# Crossing-occupancy rule for $8F^2$, $6F^2$ and $4F^2$ DRAM cells

## Statement

Let a single tier of one-transistor, one-capacitor memory cells be laid out on a rectangular grid of wordline tracks at pitch $p_w$ and bitlines at pitch $p_b$, with at most one cell at each crossing. Let $f$ be the fraction of crossings that hold a cell. Every track counts in this fraction, including a track that serves for isolation and addresses no cell. The array area per cell is

$$A=\frac{p_w\,p_b}{f}. \tag{1}$$

When both pitches equal $2F$, this becomes

$$A=\frac{4F^2}{f}. \tag{2}$$

The occupancy $f$ is limited by the pairing of bitlines at the sense amplifiers and by the arrangement of the access transistors.

1. In a **planar folded** array, where every track crosses both bitlines of an amplifier, $f\le 1/2$ and hence $A\ge 8F^2$.
2. With **lateral** transistors, whose source and drain lie on the two sides of a track, $f\le 2/3$ and hence $A\ge 6F^2$. An open array in which every third track is an isolation wordline attains this bound.
3. An **open** array of **vertical** transistors admits $f=1$ and hence $A=4F^2$.

The four combinations have the following limits.

| Bitline pairing | Transistor | Largest $f$ | Smallest $A$ |
|---|---|---|---|
| planar folded | lateral | $1/2$ | $8F^2$ |
| planar folded | vertical | $1/2$ | $8F^2$ |
| open | lateral | $2/3$ | $6F^2$ |
| open | vertical | $1$ | $4F^2$ |

These results hold under premises P1 to P7 below. Each limit is attained by an explicit pattern, provided that the offset coupled from the raised wordline is smaller in magnitude than the cell signal, as expressed by inequality (8).

## Premises and conventions

**P1. Grid.** The wordline tracks are straight parallel conductors numbered by $i$. The bitlines are straight parallel conductors in one wiring level, perpendicular to the tracks and numbered by $j$. A pitch is the distance between the centres of neighbouring lines, so $p_w$ is measured along a bitline and $p_b$ along a track. Wherever $F$ appears, it is the common half-pitch: $p_w=p_b=2F$. Contacts and capacitors are taken to fit without widening either pitch. Sense amplifiers and wordline drivers lie outside the area that is counted.

**P2. Cells.** A cell consists of one access transistor and one storage capacitor. It belongs to the crossing of the track that forms its gate with the bitline to which the transistor connects the capacitor. A crossing holds at most one cell. The occupation number $o_{ij}$ is 1 at an occupied crossing and 0 at a vacant one.

**P3. Periodicity.** The layout repeats after $N$ tracks and after $M$ bitlines. A multiple of a period is again a period, so we may take $N\ge 3$ and $M$ even. The occupancy, taken to be nonzero, is

$$f=\frac{1}{NM}\sum_{i=0}^{N-1}\sum_{j=0}^{M-1}o_{ij}. \tag{3}$$

**P4. Pairing.** Each sense amplifier has two bitlines as its inputs, and each bitline belongs to one amplifier. In a *planar folded* array the two bitlines, numbered $2k$ and $2k+1$, run side by side in the same block. Each takes up its own pitch, and every track crosses both. In an *open* array the two bitlines lie in different blocks, and no track crosses both.

**P5. Transistors.** In a *lateral* array each bitline has its own strip of semiconductor, which meets every track once. Between tracks $i$ and $i+1$ the strip has room for a single doped region, the node $g_i$. A transistor gated by track $i$ has $g_{i-1}$ and $g_i$ as its two terminals. One of them is a bitline node B, contacted to the bitline. The other is a storage node S, connected to the capacitor. A storage node belongs to a single cell and has no bitline contact, whereas a bitline node may be shared. At a vacant crossing the strip must not conduct. It is either interrupted by a dielectric or gated by an *isolation wordline*, a track held permanently at the off potential.

A *buried wordline* is a track sunk into a trench, with the channel passing down one wall, under the track and up the other wall. Its transistor has the nodes on the two sides of the track as terminals and is therefore lateral in the sense of this premise.

A *vertical* transistor stands on the bitline at its crossing, with its channel normal to the plane of the grid. Its lower terminal is the bitline and its upper terminal is its own storage node. It uses no node between the tracks, and a dielectric separates it from its neighbours.

**P6. Electrical model.** Transistors are ideal switches that hold no charge, and all capacitances are constant. A storage capacitor $C_S$ has its other plate at a fixed potential. Its storage node is at $V_D$ or at 0, written as $V_D/2+sV_D/2$ with $s=\pm1$. A bitline has a capacitance $C_1$ to the track at each occupied crossing, $C_0$ to the track at each vacant crossing, $c$ per unit length to fixed conductors, and $C_A$ at the amplifier input. Their sum $C_B$ is the same for both bitlines of an amplifier. The model contains no other capacitances.

**P7. Reading and restoring.** Both bitlines are precharged to $V_D/2$ and left floating. One track is raised by $V_W$, which turns on every cell of that track, while the other tracks keep their potentials. The amplifier then drives its higher input to $V_D$ and its lower input to 0. The track is lowered, and each cell that was connected keeps the potential of its bitline. The cells store independent bits, and this sequence must return every cell to its original state for every data pattern.

## Proof

### Step 1. Area per cell

Assign to each crossing the rectangle centred on it that has side $p_w$ along the bitline and side $p_b$ along the track. By P1 neighbouring crossings are one pitch apart, so these rectangles cover the array without gaps or overlaps. One period contains $NM$ crossings and has the area $NMp_wp_b$. By P2 the number of its cells is the sum of the occupation numbers, which is $fNM$ by (3). The area per cell is the quotient

$$A=\frac{NM\,p_wp_b}{fNM}=\frac{p_wp_b}{f}.$$

This proves (1), and setting $p_w=p_b=2F$ gives (2). The step uses P1 to P3 and makes no reference to the shape of a transistor or capacitor. Since $o_{ij}\le1$, equation (3) gives $f\le1$, so every array on this grid has $A\ge4F^2$.

### Step 2. The voltage presented to the amplifier

Let $\delta$ be the change of a bitline potential from its precharge value when a track is raised. There are three cases.

*The track crosses the bitline at an occupied crossing.* The bitline and the storage node join into one floating conductor, whose total charge is conserved. The capacitance $C_B-C_1$ to fixed conductors sees a voltage change $\delta$. The capacitance $C_1$ to the raised track sees $\delta-V_W$. The storage node moves from $V_D/2+sV_D/2$ to $V_D/2+\delta$. The changes of charge add to zero:

$$(C_B-C_1)\,\delta+C_1(\delta-V_W)+C_S\left(\delta-\frac{sV_D}{2}\right)=0.$$

Collecting the terms in $\delta$ gives the solution

$$\delta_1(s)=\frac{sC_SV_D/2+C_1V_W}{C_B+C_S}. \tag{4}$$

*The track crosses the bitline at a vacant crossing.* No storage capacitor is connected. The balance is $(C_B-C_0)\delta+C_0(\delta-V_W)=0$, with the solution

$$\delta_0=\frac{C_0V_W}{C_B}. \tag{5}$$

*The track does not cross the bitline.* By P6 nothing couples to the line, and $\delta=0$.

Suppose that one of the two bitlines of an amplifier is connected to a cell and that the other, the reference, is connected to none. Define $\Delta$ as the potential of the cell's bitline minus that of the reference. Equation (4) splits it into a part that depends on the stored bit and a part that does not:

$$\Delta=sV_0+V_{\mathrm{off}},\qquad V_0=\frac{V_D}{2}\,\frac{C_S}{C_B+C_S}. \tag{6}$$

By P4 the reference of an open array is not crossed by the raised track, while that of a folded array is crossed at a vacant crossing and shifts by (5). The offsets are therefore

$$V_{\mathrm{off}}^{\mathrm{open}}=\frac{C_1V_W}{C_B+C_S},\qquad V_{\mathrm{off}}^{\mathrm{fold}}=V_W\left(\frac{C_1}{C_B+C_S}-\frac{C_0}{C_B}\right). \tag{7}$$

By P7 the cell is restored correctly when $\Delta$ has the sign of $s$. For $s=+1$ this requires $V_{\mathrm{off}}>-V_0$, and for $s=-1$ it requires $V_{\mathrm{off}}<V_0$. Together,

$$|V_{\mathrm{off}}|<V_0. \tag{8}$$

A single connected cell per amplifier thus meets P7 when (8) holds.

### Step 3. The folded bound

Suppose that a track of a folded array held cells on both bitlines of a pair, with data $s$ and $s'$. Raising the track would connect both cells. Equation (4) would apply to each line, and the difference of the inputs would be

$$\delta_1(s)-\delta_1(s')=(s-s')\,V_0.$$

This vanishes both for two stored ones and for two stored zeros, so the amplifier receives the same difference for two different data patterns. Moreover, it ends with one line at $V_D$ and the other at 0, and so leaves the two cells in opposite states. Two cells that held equal bits cannot both be restored, which contradicts P7. Hence, for every track $i$ and every pair $k$,

$$o_{i,2k}+o_{i,2k+1}\le1. \tag{9}$$

One period contains $N$ tracks and $M/2$ pairs. Summing (9) over them bounds the number of cells by $NM/2$. Equations (3) and (2) then give

$$f\le\frac12,\qquad A\ge8F^2.$$

The argument does not use P5, so the bound applies to lateral and vertical transistors alike. In an open array a track crosses at most one bitline of each amplifier. It then connects at most one cell to that amplifier by P2, and the pairing places no restriction on $f$.

If a fraction $q$ of the tracks of a folded array are isolation wordlines, those tracks hold no cells, and the sum of (9) runs over the remaining $(1-q)N$ tracks. The bound tightens to

$$f\le\frac{1-q}{2},\qquad A\ge\frac{8F^2}{1-q}. \tag{10}$$

A folded array with every third track given to isolation therefore needs at least $12F^2$ per cell.

### Step 4. The lateral bound

Consider one strip of a lateral array. One node follows each track, so a period of $N$ tracks contains $N$ nodes. Let the strip hold $n$ cells per period. By P5 each cell has a storage node of its own, which accounts for $n$ nodes. Let $b$ be the number of bitline nodes that serve at least one cell, and let $u$ be the number of nodes that are terminals of no cell. These three classes are disjoint and include all nodes, so

$$N=n+b+u. \tag{11}$$

A node adjoins two tracks, so a bitline node serves at most two cells. Every cell needs a bitline node, and therefore $n\le2b$. Rewrite (11) as

$$N=\frac{3n}{2}+\left(b-\frac n2\right)+u.$$

The last two terms are non-negative, which gives $n\le2N/3$. This holds on each of the $M$ strips of a period. The period thus contains at most $2NM/3$ cells, and

$$f\le\frac23,\qquad A\ge6F^2.$$

The argument does not use P4, so it applies to both pairings. For a folded lateral array the bound of Step 3 is the stronger of the two.

The same count shows how the area is made up. If all strips have the same $n$, $b$ and $u$, then $f=n/N$, and (11) inserted into (2) gives

$$A=4F^2\left(1+\frac bn+\frac un\right). \tag{12}$$

Each cell costs $4F^2$ for its storage node, at least $2F^2$ for its share of a bitline node, and $4F^2$ for each unused node per cell. If no bitline node is shared, then $b=n$, and (12) gives $A\ge8F^2$ even in an open array.

### Step 5. The open lateral array at $6F^2$

Equality in Step 4 requires $b=n/2$ and $u=0$. The first condition says that every bitline node serves two cells and so has a storage node on each side. The nodes then form triples S B S. Two triples cannot overlap, because a storage node belongs to a single cell. The second condition says that the triples fill the strip.

The two crossings inside a triple are occupied. The crossing between two triples joins two storage nodes and must be vacant, because a cell needs a bitline node. The densest pattern on a strip is therefore unique up to a shift along the strip:

| Track $i$ | 0 | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|---|
| Occupation | 1 | 1 | 0 | 1 | 1 | 0 |
| Node $g_i$ after the track | B | S | S | B | S | S |

Give every strip the same shift. Tracks $2,5,8,\dots$ then hold no cell on any bitline and can be held permanently off. As isolation wordlines they separate the adjacent storage nodes, as P5 demands. Each of the other tracks holds a cell on every bitline. This violates (9) for folded pairing, but with open pairing it connects one cell to each amplifier and meets P7 under (8). The occupancy and area are

$$f=\frac23,\qquad A=\frac{4F^2}{2/3}=6F^2.$$

The result is unchanged if the isolation wordlines are left out of the count, provided that the pitch is changed with it. Two addressable wordlines lie in each length $6F$, so their mean pitch is $3F$. All their crossings are occupied, and the area per cell is again $3F\cdot2F=6F^2$.

The strips may also be staggered, with a vacancy wherever $i+j$ leaves the remainder 2 on division by 3. Each strip still has $f=2/3$, so the area is the same. Every track now holds cells and must be raised at some time. None can be an isolation wordline, and by P5 the strips must be interrupted by dielectric at the vacant crossings.

### Step 6. The folded arrays at $8F^2$

For lateral transistors take the following pattern, which repeats after four tracks. A dash marks an unused node.

| Track $i$ | 0 | 1 | 2 | 3 |
|---|---|---|---|---|
| Occupation on bitline $2k$ | 1 | 1 | 0 | 0 |
| Node $g_i$ on that strip | B | S | – | S |
| Occupation on bitline $2k+1$ | 0 | 0 | 1 | 1 |
| Node $g_i$ on that strip | – | S | B | S |

The two occupation numbers of each track add to 1, so (9) holds with equality. Every occupied crossing lies between a B node and an S node, and no S node serves two cells. With dielectric at the vacant crossings, P5 is satisfied. Four of the eight crossings are occupied, so $f=1/2$ and $A=8F^2$. Each strip has $n=2$, $b=1$ and $u=1$, for which (12) gives the same area, $4F^2(1+\tfrac12+\tfrac12)=8F^2$.

For vertical transistors, occupy the crossings at which $i+j$ is even. Each track then holds one cell per pair, so (9) again holds with equality and $A=8F^2$.

### Step 7. Full occupancy at $4F^2$

The value $f=1$ exceeds the bounds of Steps 3 and 4. Among the four combinations in the statement, it is therefore excluded for all but the open array of vertical transistors.

In that array set $o_{ij}=1$ everywhere. Each transistor has its own storage node above its crossing and reaches the bitline directly, so the node count (11) does not constrain it. A raised track connects one cell to each amplifier, and the reference in the other block stays at its precharge value. P7 is met under (8), and (2) gives $A=4F^2$. By Step 1 no array on this grid has a smaller area per cell. This completes the proof of all four entries of the table.

## Consequences

### Strips of finite length

A strip that ends after $N$ tracks has $N+1$ nodes, counting one beyond each outer track. The argument of Step 4 then gives $n\le2(N+1)/3$. Write $N=3t+r$ with $t$ a whole number and $r=0$, 1 or 2. The pattern of Step 5, begun at track 0, holds $2t+r$ cells, so

$$\frac nN=\frac{2t+r}{3t+r}=\frac23+\frac{r}{3N}.$$

The departure from $2/3$ is at most $2/(3N)$, and it vanishes for a whole number of periods.

### Bitline length, capacitance and signal

Let every bitline carry $n_c$ cells in a whole number of periods, with the same occupancy $f$ on each. A bitline then crosses $N_w=n_c/f$ tracks and has the length $L=n_cp_w/f$. Of its crossings, $n_c$ are occupied and $n_c(1/f-1)$ are vacant. Adding the capacitances listed in P6 gives

$$C_B=C_A+n_cC_1+n_c\left(\frac1f-1\right)C_0+\frac{c\,n_cp_w}{f}. \tag{13}$$

With $n_c$, the pitch and the capacitance parameters held fixed,

$$\frac{dC_B}{df}=-\frac{n_c\,(C_0+c\,p_w)}{f^2}<0.$$

A higher occupancy thus shortens the bitline, lowers its capacitance and, by (6), raises the signal $V_0$.

In an open array the offset (7) has the same denominator as the signal (6). Their ratio is

$$\frac{V_{\mathrm{off}}^{\mathrm{open}}}{V_0}=\frac{2C_1V_W}{C_SV_D}, \tag{14}$$

which contains neither $f$ nor $n_c$. Condition (8) for an open array reduces to $2C_1V_W<C_SV_D$. In a folded array the vacant crossings that cost area also couple the raised track to the reference. By (7) this coupling subtracts from the offset, and cancels it when $C_0/C_B=C_1/(C_B+C_S)$.

## Numerical illustration

Take an open-bitline array with buried wordlines at a half-pitch $F$ of 20 nm, so that both pitches are 40 nm. Its transistors are lateral, and every third track is an isolation wordline, as in Step 5. Each crossing takes up 1600 nm². With $f=2/3$, equation (2) gives a cell area of 2400 nm², or 4.17 × 10⁸ cells per mm² of array.

Assume a block of 1024 bitlines with 512 cells on each. It needs 768 tracks, of which 256 are isolation wordlines. The block measures 30.72 µm along the bitlines and 40.96 µm along the tracks. Its area of 1258 µm², divided among its 524288 cells, returns the cell area found from (2).

For the electrical model assume the following parameters:

- a storage capacitance $C_S$ of 10 fF;
- crossing capacitances $C_1$ of 0.03 fF and $C_0$ of 0.01 fF;
- a line capacitance $c$ of 0.3 fF/µm and an amplifier capacitance $C_A$ of 5 fF;
- a stored level $V_D$ of 1 V and a wordline step $V_W$ of 3 V.

The capacitances and voltages that follow are those of this model. Equation (13) gives a bitline capacitance of 32.1 fF. Equations (6) and (7) give a signal of 119 mV and an offset of 2.14 mV. By (14) the offset is 1.8 % of the signal, so (8) is satisfied. The amplifier receives a difference $\Delta$ of 121 mV for a stored one and −117 mV for a stored zero.

The plot below shows the signal $V_0$ from (6) and (13) against the occupancy $f$, with $n_c$ held at 512 cells per bitline and the pitch and the other assumed parameters unchanged. As $f$ grows the bitline shortens, and the signal rises from 105 mV at the folded limit $f=1/2$ to 137 mV at full occupancy. The buried-wordline array lies at the lateral limit $f=2/3$, with 119 mV.

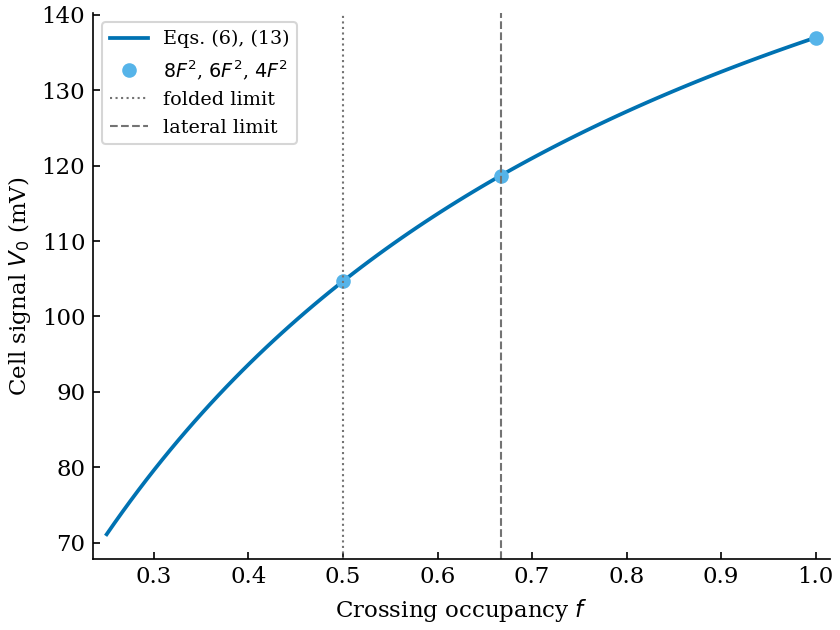

The table sets this array between the patterns of Steps 6 and 7, evaluated with the same half-pitch, the same number of cells per bitline and the same assumed parameters.

| Quantity | Folded, lateral | Open, buried wordline | Open, vertical |
|---|---|---|---|
| Occupancy $f$ | $1/2$ | $2/3$ | $1$ |
| Cell area (nm²) | 3200 | 2400 | 1600 |
| Tracks crossed | 1024 | 768 | 512 |
| Bitline length (µm) | 41.0 | 30.7 | 20.5 |
| $C_B$ (fF) | 37.8 | 32.1 | 26.5 |
| $V_0$ (mV) | 105 | 119 | 137 |
| $V_{\mathrm{off}}$ (mV) | 1.09 | 2.14 | 2.47 |

All three arrays satisfy (8). The open buried-wordline array takes three quarters of the area of the folded one and has both the larger signal and the larger offset of the two. To reach its cell area of 2400 nm², the folded array would need the half-pitch $F\sqrt{3/4}$, which is 17.3 nm.